# Simple formulas for the vacuum-polarization splitting

To first order, with nonrelativistic wave functions and a point nucleus of charge $Z$, one-loop vacuum polarization splits 2P from 2S by $m_r(Z\alpha)^2(\alpha/\pi)J$. Here $m_r$ is the reduced mass, $m$ the loop particle's mass and $a$ the Bohr radius ($\hbar=c=1$).

**1. Where is each solid curve's formula good to 10%?**

The teal curve stays in the grey band up to $\beta\approx0.1$; the orange one enters just above $\beta=10$. Ordinary hydrogen is safely in the contact range: its loop potential is so short-ranged that it acts almost only at the nucleus, where 2P vanishes.

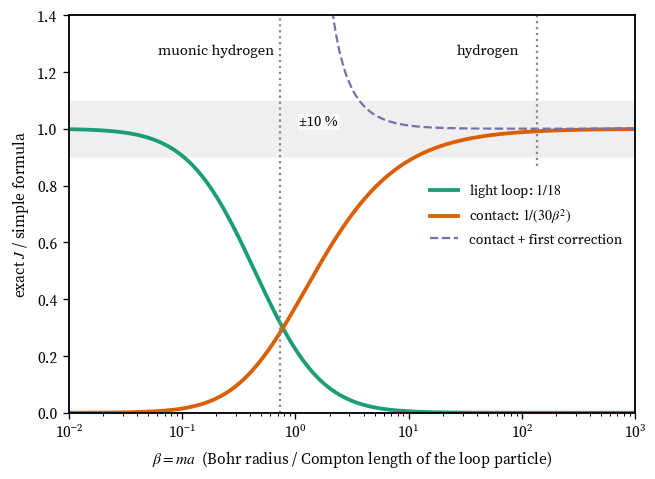

**2. What does the solid curves' crossing tell you about muonic hydrogen, close beside it?**

Both curves divide the same $J$, so the formulas agree there: $\beta=\sqrt{18/30}\approx0.77$. Yet they agree on a wrong value. Read the crossing's height: its reciprocal is the factor by which both overestimate $J$.

**3. Does the first correction help?**

It multiplies the contact formula by $1-25\pi/(64\beta)\approx1-1.23/\beta$, extending the 10% range down to $\beta\approx4$. For muonic hydrogen, $\beta\approx0.74$ makes this factor negative, while $J$ is positive. Between about 0.1 and 4, evaluate the full integral.